# Hardy's inequality and the self-adjointness of Coulomb Hamiltonians

**Premises.** One nonrelativistic electron, with no spin-dependent interaction, moves in three-dimensional space among finitely many clamped point nuclei of charges $Z_j>0$ at positions $\mathbf R_j$. Lengths are in bohr and energies in hartree. With $r_j=|\mathbf r-\mathbf R_j|$,

$$H=T+V,\qquad T=-\tfrac12\Delta,\qquad V=-\sum_j\frac{Z_j}{r_j},\qquad Z=\sum_jZ_j .$$

The constant nuclear repulsion is not included in $H$. The norm $\|\cdot\|$ and the inner product, antilinear in its first argument, are those of $L^2(\mathbb R^3)$. The Fourier transform $\psi\mapsto\hat\psi$ is normalised to be unitary, so that $\|\nabla\psi\|=\|k\hat\psi\|$ and $\|\Delta\psi\|=\|k^2\hat\psi\|$, with derivatives taken as distributions. Define

$$\mathcal Q=\{\psi\in L^2:k\hat\psi\in L^2\},\qquad \mathcal D=\{\psi\in L^2:k^2\hat\psi\in L^2\}\subset\mathcal Q .$$

The space $\mathcal D$ is the kinetic domain. We use the density theorem for Sobolev spaces: the smooth functions of compact support, $C_c^\infty(\mathbb R^3)$, are dense in $\mathcal Q$ for the norm $\|\psi\|+\|\nabla\psi\|$ and in $\mathcal D$ for the norm $\|\psi\|+\|\Delta\psi\|$.

The aim is to prove that $H$ is self-adjoint on $\mathcal D$ and to bound $E_0$, the infimum of its spectrum.

## Hardy's inequality

**1. At "integrate by parts": the singular point leaves no boundary term.** Take $\psi\in C_c^\infty$, the radial unit vector $\mathbf n=\mathbf r/r$, and either $f(r)=c/r$ or $f(r)=c$, with $c$ real. Since $\nabla|\psi|^2=\bar\psi\nabla\psi+\psi\nabla\bar\psi$,

$$|\nabla\psi+f\mathbf n\psi|^2=|\nabla\psi|^2+f\,\mathbf n\cdot\nabla|\psi|^2+f^2|\psi|^2 .$$

Remove a ball of radius $\delta$ about the origin. Outside it the divergence theorem applies, with $\nabla\cdot(f\mathbf n)=f'+2f/r$:

$$\int_{r>\delta}f\,\mathbf n\cdot\nabla|\psi|^2\,d^3r=-\int_{r>\delta}\Big(f'+\frac{2f}{r}\Big)|\psi|^2\,d^3r-f(\delta)\oint_{r=\delta}|\psi|^2\,dS .$$

The surface term has magnitude at most $4\pi\delta^2|f(\delta)|\max|\psi|^2$, which tends to zero for both choices of $f$. The volume integrals converge because $1/r^2$ is locally integrable in three dimensions. Hence

$$0\le\|\nabla\psi+f\mathbf n\psi\|^2=\|\nabla\psi\|^2+\int\Big(f^2-f'-\frac{2f}{r}\Big)|\psi|^2\,d^3r . \tag{1}$$

For $f=c/r$ the bracket is $(c^2-c)/r^2$, so $\|\nabla\psi\|^2\ge c(1-c)\|\psi/r\|^2$. The coefficient is largest at $c=1/2$, where it equals $1/4$. This gives Hardy's inequality,

$$\int\frac{|\psi|^2}{r^2}\,d^3r\le4\int|\nabla\psi|^2\,d^3r,\qquad\text{that is,}\qquad\|\psi/r\|\le2\|\nabla\psi\| . \tag{2}$$

**2. At "by density": the limit passes through an unbounded weight.** Let $\psi\in\mathcal Q$ and choose $\psi_n\in C_c^\infty$ converging to it in the norm of $\mathcal Q$. A subsequence converges almost everywhere, and along it Fatou's lemma gives

$$\|\psi/r\|^2\le\liminf_n\|\psi_n/r\|^2\le4\lim_n\|\nabla\psi_n\|^2=4\|\nabla\psi\|^2 .$$

Thus (2) holds on $\mathcal Q$, and the finiteness of its left side is part of the conclusion. Applying (2) to $\psi_n-\psi$ now shows that $\psi_n/r\to\psi/r$ in $L^2$. Every term of (1) therefore converges, and (1) holds on $\mathcal Q$ as well. Translations preserve $\|\nabla\psi\|$, so both statements remain true with any $r_j$ in place of $r$.

**3. At "the constant is 4": no smaller constant works.** For $\sigma>0$ the function $\psi_\sigma=r^{\sigma-1/2}e^{-r}$ and its gradient are square integrable. Euler's gamma integral gives

$$\|\psi_\sigma/r\|^2=4\pi\int_0^\infty r^{2\sigma-1}e^{-2r}\,dr=\frac{4\pi\,\Gamma(2\sigma)}{2^{2\sigma}} .$$

Under the normalised weight proportional to $r^{2\sigma-1}e^{-2r}$, the mean of $r$ is $\sigma$ and the mean of $r^2$ is $\sigma(\sigma+\frac12)$. Since $\psi_\sigma'=(\sigma-\frac12-r)\psi_\sigma/r$,

$$\frac{\|\nabla\psi_\sigma\|^2}{\|\psi_\sigma/r\|^2}=(\sigma-\tfrac12)^2-2\sigma(\sigma-\tfrac12)+\sigma(\sigma+\tfrac12)=\frac{1+2\sigma}{4} .$$

This tends to $1/4$ as $\sigma\to0$, so (2) fails on $\mathcal Q$ with any constant below 4.

## From the inequality to the operator

**4. At "relative bound zero": the origin of the small parameter.** Hardy's inequality uses one derivative, while $T$ contains two. For $\psi\in\mathcal D$ the Cauchy–Schwarz inequality in momentum space gives

$$\|\nabla\psi\|^2=\int|\hat\psi|\;k^2|\hat\psi|\,d^3k\le\|\psi\|\,\|\Delta\psi\| .$$

For $x,y\ge0$ and $\varepsilon>0$, expanding $(\sqrt{\varepsilon x}-\sqrt{y/\varepsilon})^2\ge0$ gives $2\sqrt{xy}\le\varepsilon x+y/\varepsilon$. Together with (2),

$$\|\psi/r_j\|\le2\|\nabla\psi\|\le2\sqrt{\|\Delta\psi\|\,\|\psi\|}\le\varepsilon\|\Delta\psi\|+\frac1\varepsilon\|\psi\| . \tag{3}$$

Multiply by $Z_j$, sum with the triangle inequality, and use $\|\Delta\psi\|=2\|T\psi\|$. With $a=2Z\varepsilon$ the result is

$$\|V\psi\|\le a\|T\psi\|+b\|\psi\|,\qquad b=\frac{2Z^2}{a},\qquad\text{for every }a>0 . \tag{4}$$

In particular $V\psi\in L^2$, so $H$ is defined on all of $\mathcal D$. The relative bound of $V$ with respect to $T$ is defined as the infimum of the numbers $a$ for which such an estimate holds with some finite $b$. By (4) it is zero.

The infimum is not attained. An estimate with $a=0$ would make $V$ bounded, whereas a normalised function supported within a distance $\delta$ of nucleus $j$ has $\|V\psi\|\ge Z_j/\delta$.

**5. At "by the Kato–Rellich theorem": solving $(H+\mu)\psi=h$.** The theorem states that adding a symmetric operator of relative bound below 1 to a self-adjoint operator gives a self-adjoint operator on the same domain. Here its proof takes two steps, of which the first is to show that $H+\mu$ maps $\mathcal D$ onto $L^2$ for large positive $\mu$.

In momentum space $T$ is multiplication by $k^2/2$. For $\mu>0$, the operator $T+\mu$ therefore maps $\mathcal D$ one-to-one onto $L^2$, and its inverse is multiplication by $(k^2/2+\mu)^{-1}$. Bounding the multipliers gives

$$\|(T+\mu)^{-1}\|\le\frac1\mu,\qquad\|T(T+\mu)^{-1}\|\le1 .$$

Put $B=V(T+\mu)^{-1}$. Inserting $\psi=(T+\mu)^{-1}h$ in (4) yields $\|B\|\le a+b/\mu$. Choose $a<1$ and

$$\mu>\frac{b}{1-a}=\frac{2Z^2}{a(1-a)} . \tag{5}$$

Then $\|B\|<1$, and the Neumann series $\sum_{m\ge0}(-B)^m$ converges in operator norm to a bounded inverse of $1+B$. On $\mathcal D$,

$$H+\mu=(1+B)(T+\mu) .$$

Both factors are bijections. Hence $H+\mu$ maps $\mathcal D$ onto $L^2$ and has the bounded inverse $(T+\mu)^{-1}(1+B)^{-1}$.

**6. At "hence self-adjoint": the adjoint has no larger domain.** The operator $H$ is symmetric on $\mathcal D$, because $k^2/2$ and $V$ are real. Its adjoint $H^*$ therefore extends it, and it remains to show that any $\phi$ in the domain of $H^*$ lies in $\mathcal D$.

By comment 5 there is a $\psi\in\mathcal D$ with $(H+\mu)\psi=(H^*+\mu)\phi$. For every $u\in\mathcal D$,

$$\langle(H+\mu)u,\phi-\psi\rangle=\langle u,(H^*+\mu)\phi\rangle-\langle u,(H+\mu)\psi\rangle=0 .$$

The vectors $(H+\mu)u$ fill $L^2$, so $\phi=\psi\in\mathcal D$. **Thus $H$ is self-adjoint on the kinetic domain $\mathcal D$, for every arrangement of the nuclei.** By Stone's theorem it generates a unitary time evolution $e^{-iHt}$.

Furthermore, (4) gives $\|H\psi\|\le(1+a)\|T\psi\|+b\|\psi\|$. If $\psi_n\in C_c^\infty$ converges to $\psi$ in the norm of $\mathcal D$, then $H\psi_n\to H\psi$. So $H$ is the closure of its restriction to $C_c^\infty(\mathbb R^3)$, and that restriction has a unique self-adjoint extension.

**7. At "the kinetic domain": it admits cusps.** For $\zeta>0$ the normalised function $\chi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ has

$$\hat\chi=\frac{2\sqrt2\,\zeta^{5/2}}{\pi(k^2+\zeta^2)^2},\qquad\|\Delta\chi\|^2=4\pi\int_0^\infty k^6|\hat\chi|^2\,dk=5\zeta^4 .$$

Therefore $\chi\in\mathcal D$, despite its cusp. The flux of $\nabla\chi$ through a shrinking sphere tends to zero, so $\Delta\chi$ contains no delta function. Radial differentiation and integration give

$$\Delta\chi=\Big(\zeta^2-\frac{2\zeta}{r}\Big)\chi,\qquad\langle\chi,r^{-1}\chi\rangle=\zeta,\qquad\|\chi/r\|^2=2\zeta^2 . \tag{6}$$

## The bottom of the spectrum

**8. At "bounded below": two estimates.** By comment 5, $-\mu$ lies outside the spectrum whenever (5) holds. The right side of (5) is smallest at $a=1/2$, which gives $E_0\ge-8Z^2$.

Direct use of (2) improves this. By the spectral theorem, which applies now that $H$ is self-adjoint, $E_0$ is the infimum of $\langle\psi,H\psi\rangle$ over normalised $\psi\in\mathcal D$. Write $g=\|\nabla\psi\|$. The Cauchy–Schwarz inequality and (2) give $\langle\psi,r_j^{-1}\psi\rangle\le\|\psi/r_j\|\le2\|\nabla\psi\|$, so

$$\langle\psi,H\psi\rangle\ge\tfrac12g^2-2Zg=\tfrac12(g-2Z)^2-2Z^2 .$$

Consequently

$$E_0\ge-2Z^2 . \tag{7}$$

Here $Z$ is the total nuclear charge, and the bound is independent of the nuclear positions.

**9. At "the constant is sharp": sharpness of (2) does not pass to (7).** Use (1) about nucleus $j$ with the constant choice $f=Z$. The bracket becomes $Z^2-2Z/r_j$, so for normalised $\psi$

$$\tfrac12g^2-Z\langle\psi,r_j^{-1}\psi\rangle\ge-\tfrac12Z^2 .$$

Multiply by $Z_j/Z$ and sum. These weights are positive and add to 1, and the left side becomes $\langle\psi,H\psi\rangle$. Hence

$$E_0\ge-\tfrac12Z^2 . \tag{8}$$

For a single nucleus, (6) with $\zeta=Z$ gives $H\chi=-\frac12Z^2\chi$, so (8) is attained. In that case the bound (7) is four times the ground-state energy.

## Numerical illustration: H₂⁺ with clamped nuclei

Place two protons A and B at the given separation $R$ = 2 bohr, so that $Z$ = 2. With $a=1/2$, estimate (4) holds with $b$ = 16.0 hartree, and the Neumann series converges for $\mu$ above 32.0 hartree.

Take functions $\chi_A$ and $\chi_B$ of the form in comment 7, centred on the protons, with an assumed trial exponent $\zeta$ = 1.25 per bohr. The combination

$$\psi=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},\qquad S=\langle\chi_A,\chi_B\rangle,$$

is normalised and lies in $\mathcal D$. Put $w=\zeta R$, and use the coordinates $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R\in[-1,1]$. After integration over the azimuth the volume element is $\frac{\pi}{4}R^3(\xi^2-\eta^2)\,d\xi\,d\eta$, and

$$S=\frac{w^3}{4}\iint(\xi^2-\eta^2)e^{-w\xi}\,d\xi\,d\eta=\Big(1+w+\frac{w^2}{3}\Big)e^{-w},$$

$$J=\frac{\langle\chi_A,r_B^{-1}\chi_A\rangle}{\zeta}=\frac{w^2}{2}\iint(\xi+\eta)e^{-w(\xi+\eta)}\,d\xi\,d\eta=\frac{1-(1+w)e^{-2w}}{w},$$

$$\kappa=\frac{\langle\chi_A,r_A^{-1}\chi_B\rangle}{\zeta}=\frac{w^2}{2}\iint(\xi-\eta)e^{-w\xi}\,d\xi\,d\eta=(1+w)e^{-w} .$$

In the same way $\langle\chi_A/r_A,\chi_B/r_B\rangle=2\zeta^2e^{-w}$. Combining these integrals with (6) and $g^2=-\langle\psi,\Delta\psi\rangle$ gives

$$g^2=\zeta^2\,\frac{1-S+2\kappa}{1+S},\qquad\langle\psi,V\psi\rangle=-\zeta\,\frac{1+J+2\kappa}{1+S},\qquad\|\Delta\psi\|^2=\zeta^4\,\frac{5+S-4\kappa+8e^{-w}}{1+S} .$$

The left side of Hardy's inequality is

$$\|\psi/r_A\|^2=\zeta^2\,\frac{2+2X+Y}{2(1+S)},$$

where $\zeta^2X=\langle\chi_A,r_A^{-2}\chi_B\rangle$ and $\zeta^2Y=\|\chi_B/r_A\|^2$. Integrating over $\eta$ for $X$, and averaging $r_A^{-2}$ over the sphere $r_B=tR$ for $Y$, leaves

$$X=2w\int_1^\infty\Big(\xi\ln\frac{\xi+1}{\xi-1}-1\Big)e^{-w\xi}\,d\xi,\qquad Y=2w\int_0^\infty t\,e^{-2wt}\ln\frac{1+t}{|1-t|}\,dt .$$

The values are $S$ = 0.458, $J$ = 0.391, $\kappa$ = 0.287 and, by quadrature, $X$ = 0.322 and $Y$ = 0.189. The first three members of (3) increase in the required order:

| Quantity | Value (per bohr) |
|---|---|
| $\Vert\psi/r_A\Vert$ | 1.23 |
| $2\Vert\nabla\psi\Vert$ | 2.19 |
| $2\sqrt{\Vert\Delta\psi\Vert\,\Vert\psi\Vert}$ | 3.40 |

The Hardy ratio $\|\psi/r_A\|^2/g^2$ is 1.27, below the limit 4. The kinetic energy $g^2/2$ is 0.5980 hartree and the potential energy is -1.6845 hartree. Their sum is an upper bound on $E_0$ by the variational characterisation in comment 8.

The upper bound for $\zeta=Z$ comes down to the lower bound (8), -2.0 hartree, as $R\to0$, where the protons merge into a single nucleus and (8) is attained. The figure shows $\langle\psi,H\psi\rangle$, without the proton repulsion, against $R$ for the fixed exponents $\zeta$ = 2, 1.25 and 1 per bohr. As the protons move apart, the best of the three upper bounds passes to the smaller exponents and rises away from (8), which does not depend on the nuclear positions.

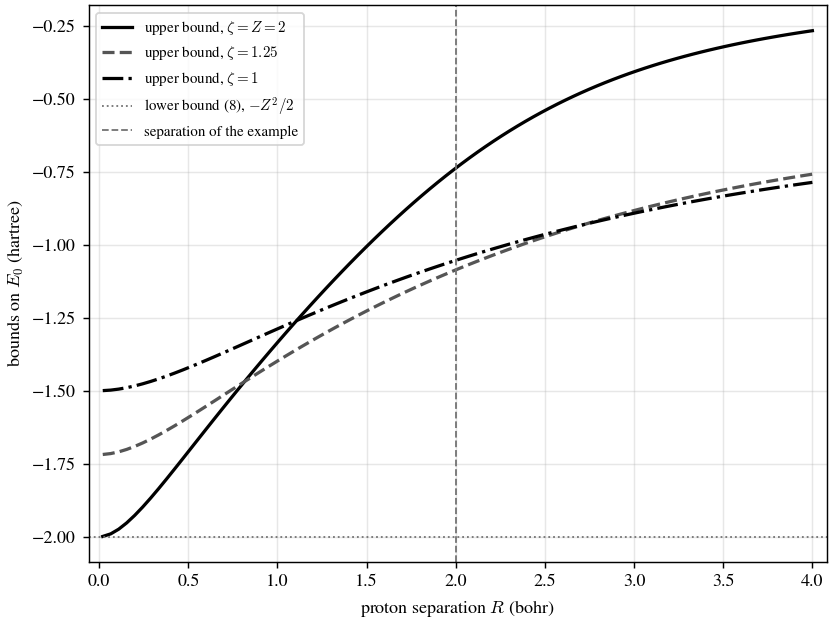

| Source | Kind of bound on $E_0$ | Value (hartree) |
|---|---|---|
| Neumann series, (5) | lower | -32.0 |
| Hardy's inequality, (7) | lower | -8.0 |
| Square completed with constant $f$, (8) | lower | -2.0 |
| Trial function $\psi$ | upper | -1.0864 |

Adding the proton repulsion $1/R$ to the two tightest bounds places the total clamped-nuclei energy between -1.5000 and -0.5864 hartree. A hydrogen atom and a distant proton at rest have the energy -0.5 hartree, by comment 9. At this separation the energy of H₂⁺ is therefore finite and lies at least 0.0864 hartree below that of the separated fragments.